Dear Colleague,

For nearly free electrons, direct transitions that use one reciprocal lattice vector give a flat, box-shaped distribution of initial energies. Below I derive the height of the box, its two edges and the photon energies at which it exists, and then evaluate them for a model of sodium with $\mathbf G$ of the (110) type.

My premises are these. The electrons have the free mass $m$ and the energies
\begin{equation}
E_{\mathbf k}=\frac{\hbar^2k^2}{2m},
\label{eq:band}
\end{equation}
in the extended zone, measured from the bottom of the band. The lattice potential is taken in the limit in which it no longer shifts these energies, while it still supplies the momentum $\hbar\mathbf G$. The temperature is zero, so states below the Fermi energy $E_F=\hbar^2k_F^2/2m$ are filled and states above it are empty. The photon momentum is set to zero, and the photon energy $h\nu$ is positive. A direct transition then takes an electron from $\mathbf k$ to $\mathbf k+\mathbf G$ with its spin unchanged.

Let $f(E)$ be 1 for $E<E_F$ and 0 for $E>E_F$. The energy distribution of the joint density of states, per unit volume and for one vector $\mathbf G\neq0$, is defined as
\begin{equation}
\begin{split}
D_{\mathbf G}(E,h\nu)={}&2\int\!\frac{d^3k}{(2\pi)^3}\,
f(E_{\mathbf k})\,[1-f(E_{\mathbf k+\mathbf G})]\\
&\times\delta(E-E_{\mathbf k})\,
\delta(E_{\mathbf k+\mathbf G}-E_{\mathbf k}-h\nu).
\end{split}
\label{eq:def}
\end{equation}
The factor 2 counts the two spins. The variable $E$ is the energy of the initial state. No matrix element enters this definition; I return to it after the derivation. Since each delta function carries an inverse energy, $D_{\mathbf G}$ has the dimension of $1/(\text{energy}^2\times\text{volume})$.

The two delta functions fix the arguments of the occupation factors at $E$ and $E+h\nu$. These factors can therefore be taken out of the integral:
\begin{equation}
D_{\mathbf G}=f(E)\,[1-f(E+h\nu)]\;I_{\mathbf G}(E,h\nu),
\label{eq:factor}
\end{equation}
where $I_{\mathbf G}$ is the integral in \eqref{eq:def} without occupation factors. It remains to calculate $I_{\mathbf G}$.

Split the wave vector into a component $k_\parallel$ along $\mathbf G$ and a two-dimensional vector $\mathbf k_\perp$ perpendicular to it. With $G=|\mathbf G|$ and
\begin{equation}
E_G=\frac{\hbar^2G^2}{2m},
\label{eq:EG}
\end{equation}
the transition energy is
\begin{equation}
\begin{split}
E_{\mathbf k+\mathbf G}-E_{\mathbf k}
&=\frac{\hbar^2}{2m}\left[(k_\parallel+G)^2-k_\parallel^2\right]\\
&=E_G+\frac{\hbar^2G}{m}\,k_\parallel .
\end{split}
\label{eq:diff}
\end{equation}
The perpendicular part has cancelled, because it is the same before and after the transition. The condition that the transition energy equals $h\nu$ therefore fixes $k_\parallel$ and leaves $\mathbf k_\perp$ free. The allowed initial states lie on the plane
\begin{equation}
k_\parallel=q,\qquad
q=\frac{m\,(h\nu-E_G)}{\hbar^2G}
=\frac{G}{2}\,\frac{h\nu-E_G}{E_G}.
\label{eq:plane}
\end{equation}
As $h\nu$ tends to zero, this plane tends to the Bragg plane $k_\parallel=-G/2$. With rising photon energy it moves towards the origin, which it reaches at $h\nu=E_G$, and then continues to the other side.

For the integral over $k_\parallel$, I use the rule that $\delta(g(x))$ equals $\delta(x-x_0)/|g'(x_0)|$ when $g$ has a single simple zero $x_0$. By \eqref{eq:diff} the derivative of the transition energy is $\hbar^2G/m$, so
\begin{equation}
\delta(E_{\mathbf k+\mathbf G}-E_{\mathbf k}-h\nu)
=\frac{m}{\hbar^2G}\,\delta(k_\parallel-q).
\label{eq:jac}
\end{equation}

On the plane the initial energy is the sum of a fixed part and a part that grows with distance from the axis:
\begin{equation}
E_{\mathbf k}=E_{\min}+\frac{\hbar^2k_\perp^2}{2m},
\qquad E_{\min}=\frac{\hbar^2q^2}{2m}.
\label{eq:onplane}
\end{equation}
Inserting $q$ from \eqref{eq:plane} and using \eqref{eq:EG} gives
\begin{equation}
E_{\min}=\frac{\hbar^2}{2m}\,\frac{G^2}{4}\,
\frac{(h\nu-E_G)^2}{E_G^2}
=\frac{(h\nu-E_G)^2}{4E_G}.
\label{eq:Emin}
\end{equation}
This is the lowest initial energy on the plane, attained where the plane meets the axis along $\mathbf G$.

For the integral over the plane, put $s=k_\perp^2$. A ring of radius $k_\perp$ has the area $2\pi k_\perp\,dk_\perp=\pi\,ds$. Hence
\begin{equation}
\begin{split}
\int d^2k_\perp\,\delta(E-E_{\mathbf k})
&=\pi\int_0^\infty ds\;
\delta\!\left(E-E_{\min}-\frac{\hbar^2s}{2m}\right)\\
&=\frac{2\pi m}{\hbar^2}\qquad (E>E_{\min}),
\end{split}
\label{eq:ring}
\end{equation}
and the integral vanishes for $E<E_{\min}$, because the zero of the argument then lies at negative $s$. The value does not depend on $E$: equal steps of energy cover equal areas of the plane. This is the origin of the flat top.

Collecting the factors from \eqref{eq:def}, \eqref{eq:jac} and \eqref{eq:ring}, we find for $E>E_{\min}$
\begin{equation}
I_{\mathbf G}=\frac{2}{(2\pi)^3}\,
\frac{m}{\hbar^2G}\,\frac{2\pi m}{\hbar^2}
=\frac{m^2}{2\pi^2\hbar^4G}.
\label{eq:height}
\end{equation}

Now restore the occupation factors. The initial state must be filled, $E<E_F$, and the final state must be empty, $E+h\nu>E_F$. The distribution is therefore
\begin{equation}
D_{\mathbf G}=\frac{m^2}{2\pi^2\hbar^4G}
\quad\text{for}\quad
\max(E_{\min},E_F-h\nu)<E<E_F,
\label{eq:general}
\end{equation}
and zero outside this interval.

The second entry in the maximum drops out if the Fermi sphere does not cross the Bragg plane, that is, if $k_F\le G/2$ or, equivalently, $E_F\le E_G/4$. To see this, add $h\nu$ to the lowest initial energy:
\begin{equation}
E_{\min}+h\nu=\frac{(h\nu+E_G)^2}{4E_G}.
\label{eq:final}
\end{equation}
For positive $h\nu$ the right-hand side exceeds $E_G/4$, and so it exceeds $E_F$. Every final state on the plane is then empty, and the result becomes
\begin{equation}
D_{\mathbf G}=\frac{m^2}{2\pi^2\hbar^4G},
\qquad \frac{(h\nu-E_G)^2}{4E_G}<E<E_F .
\label{eq:box}
\end{equation}
If instead $E_F>E_G/4$, the same identity shows that the lower edge is $E_F-h\nu$ as long as $h\nu<2\sqrt{E_GE_F}-E_G$, and $E_{\min}$ above that photon energy. From here on I take $k_F\le G/2$, the case needed for the illustration.

The box exists when its lower edge lies below its upper edge. Taking the square root of $E_{\min}<E_F$ gives
\begin{equation}
|h\nu-E_G|<2\sqrt{E_GE_F}.
\label{eq:window}
\end{equation}
The lower limit of this window is the interband threshold for the chosen vector,
\begin{equation}
h\nu_-=E_G-2\sqrt{E_GE_F}
=\frac{\hbar^2}{2m}\,G\,(G-2k_F),
\label{eq:threshold}
\end{equation}
and the upper limit is $h\nu_+=E_G+2\sqrt{E_GE_F}$. At these two energies the plane \eqref{eq:plane} touches the Fermi sphere, at $k_\parallel=-k_F$ and $k_\parallel=+k_F$ respectively. Between them it cuts the sphere in a disc, whose centre supplies the lower edge of the box and whose rim supplies the upper edge.

The opening of the box follows by setting $h\nu=h\nu_-+\Delta$ with $\Delta>0$ in \eqref{eq:Emin}. Its width is
\begin{equation}
E_F-E_{\min}
=\sqrt{\frac{E_F}{E_G}}\;\Delta-\frac{\Delta^2}{4E_G}.
\label{eq:opening}
\end{equation}
The first term is linear with slope $k_F/G$. The box thus starts at the Fermi edge with zero width and its full height, and its lower edge moves down as the photon energy increases. At $h\nu=E_G$ this edge reaches the bottom of the band, and beyond that energy it moves up again. If you plot against the final energy $E+h\nu$ instead, the box extends from the value in \eqref{eq:final} to $E_F+h\nu$.

A second route to the height uses no plane. The density of states of the free electrons, both spins included, is
\begin{equation}
g(E)=\frac{1}{2\pi^2}\left(\frac{2m}{\hbar^2}\right)^{3/2}\sqrt E .
\label{eq:dos}
\end{equation}
At fixed $E$ the directions of $\mathbf k$ are spread evenly over a sphere, so the cosine $u$ of the angle between $\mathbf k$ and $\mathbf G$ is spread evenly over $-1<u<1$ with density $1/2$. By \eqref{eq:diff} the transition energy is $E_G+2\sqrt{E_GE}\,u$. It is therefore spread evenly over an interval of length $4\sqrt{E_GE}$ centred at $E_G$. Inside that interval,
\begin{equation}
I_{\mathbf G}=\frac{g(E)}{4\sqrt{E_GE}}
=\frac{m^2}{2\pi^2\hbar^4G}.
\label{eq:second}
\end{equation}
The number of states grows as $\sqrt E$, and so does the range of transition energies over which they are spread; the two growths cancel. The condition that $h\nu$ lie inside the interval is $|h\nu-E_G|<2\sqrt{E_GE}$, which is the same as $E>E_{\min}$.

Integrating \eqref{eq:box} over the initial energy gives the joint density of states for this vector,
\begin{equation}
J_{\mathbf G}(h\nu)=\frac{m^2}{2\pi^2\hbar^4G}
\left[E_F-\frac{(h\nu-E_G)^2}{4E_G}\right],
\label{eq:J}
\end{equation}
inside the window \eqref{eq:window}. It is an inverted parabola in $h\nu$ with its maximum at $E_G$. Its area provides a check on the prefactor. With $y=h\nu-E_G$ and $b=2\sqrt{E_GE_F}$, the bracket is $E_F(1-y^2/b^2)$, whose integral from $-b$ to $b$ is $4E_Fb/3$. Hence
\begin{equation}
\int_{h\nu_-}^{h\nu_+}J_{\mathbf G}\,d(h\nu)
=\frac{m^2}{2\pi^2\hbar^4G}\,\frac{8}{3}\,E_F^{3/2}E_G^{1/2}
=\frac{k_F^3}{3\pi^2}.
\label{eq:sum}
\end{equation}
The right-hand side is the electron density of the filled sphere. This is as it must be, because for $k_F\le G/2$ each electron has one transition with the given $\mathbf G$, and its final state is empty.

You measure a current, so the matrix element matters as well. Let the light field be uniform in space with polarisation $\mathbf e$, so that the excitation rate contains $|\mathbf e\cdot\langle f|\mathbf p|i\rangle|^2$. Let the lattice potential $V$ be weak and local, with the Fourier component $V_{\mathbf G}=\langle\mathbf k+\mathbf G|V|\mathbf k\rangle$. The kinetic energy commutes with $\mathbf p$, so for eigenstates of the full Hamiltonian
\begin{equation}
\langle f|[\mathbf p,V]|i\rangle
=(E_i-E_f)\langle f|\mathbf p|i\rangle
=-h\nu\,\langle f|\mathbf p|i\rangle .
\label{eq:comm}
\end{equation}
The left-hand side already contains one power of $V$. To first order I may therefore use plane waves there, provided that neither $\mathbf k$ nor $\mathbf k+\mathbf G$ is degenerate with another plane wave to which $V$ couples it. The commutator then gives $\hbar(\mathbf k+\mathbf G)V_{\mathbf G}-\hbar\mathbf kV_{\mathbf G}$, and
\begin{equation}
\langle f|\mathbf p|i\rangle=-\frac{\hbar\mathbf G\,V_{\mathbf G}}{h\nu}.
\label{eq:matrix}
\end{equation}
The wave vector $\mathbf k$ has dropped out. At fixed photon energy the matrix element is the same over the whole plane, and under these premises the excitation rate inside the crystal has the same box shape as $D_{\mathbf G}$. Its height is weighted by $|\mathbf e\cdot\mathbf G|^2|V_{\mathbf G}|^2/(h\nu)^2$.

Now the illustration. I take a model of sodium: an assumed body-centred cubic lattice with an assumed cube edge $a=4.3$ \AA{} and one free electron per atom, also assumed. The numbers below belong to this model. The cube holds two atoms, so the electron density is $2/a^3$, and equating it to $k_F^3/3\pi^2$ gives
\begin{equation}
k_F=\frac{(6\pi^2)^{1/3}}{a},\qquad
G_{110}=\frac{2\pi\sqrt2}{a}.
\label{eq:na}
\end{equation}
Their ratio $k_F/G_{110}=0.439$ does not depend on $a$. It is below $1/2$, so \eqref{eq:box} applies. The values are $k_F=9.06$ nm$^{-1}$ and $G_{110}=20.7$ nm$^{-1}$, which give $E_F=3.13$ eV and $E_G=16.3$ eV.

From \eqref{eq:threshold} the interband threshold is $h\nu_-=2.00$ eV, and the window closes at $h\nu_+=30.5$ eV. The reciprocal lattice vectors are $(2\pi/a)(h,k,l)$ with integer $h$, $k$, $l$ and $h+k+l$ even. The next length after (110) is that of (200), whose threshold is $12.4$ eV. Since $G(G-2k_F)$ grows with $G$ for $G>k_F$, all longer vectors have thresholds higher still. The (110) value is therefore the interband threshold of the whole model.

The curve of $E_{\min}$ touches the bottom of the band at $h\nu=E_G=16.3$ eV, where the (110) box is widest. The figure shows this curve and the Fermi energy against photon energy for one (110) vector, with the cube edge held at $a=4.3$ \AA{}. Between $h\nu_-$ and $h\nu_+$ the box fills the energies from the curve up to the line $E_F$; outside this window the curve lies above the line and there is no box.

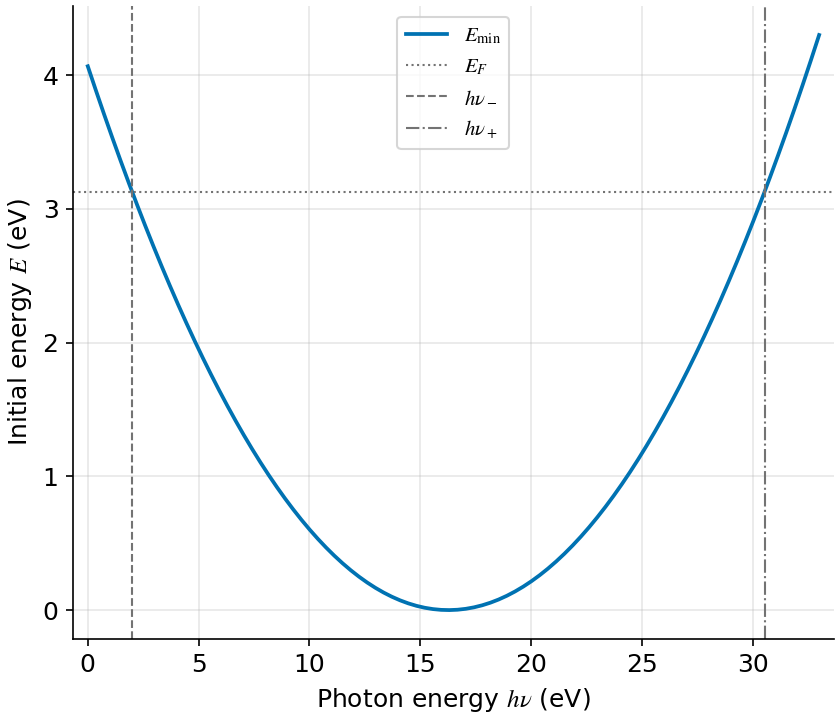

Choose a photon energy of $3$ eV, which lies above the (110) threshold and below the (200) one. The plane of initial states lies at $k_\parallel=-8.43$ nm$^{-1}$, inside the Fermi sphere. By \eqref{eq:Emin} the lower edge of the box is $E_{\min}=2.71$ eV. The box thus extends from the Fermi energy down to $0.425$ eV below it. Its height for one vector is
\begin{equation}
\frac{m^2}{2\pi^2\hbar^4G_{110}}
=0.422\ \mathrm{eV^{-2}\,nm^{-3}} .
\label{eq:num}
\end{equation}
The twelve vectors of the (110) family have equal length and give coinciding boxes, so the complete distribution at this photon energy has the same edges and the height $5.07$ eV$^{-2}$ nm$^{-3}$. Multiplied by the width, this gives a total joint density of states of $2.15$ eV$^{-1}$ nm$^{-3}$.

With best regards,\\
Your colleague in theory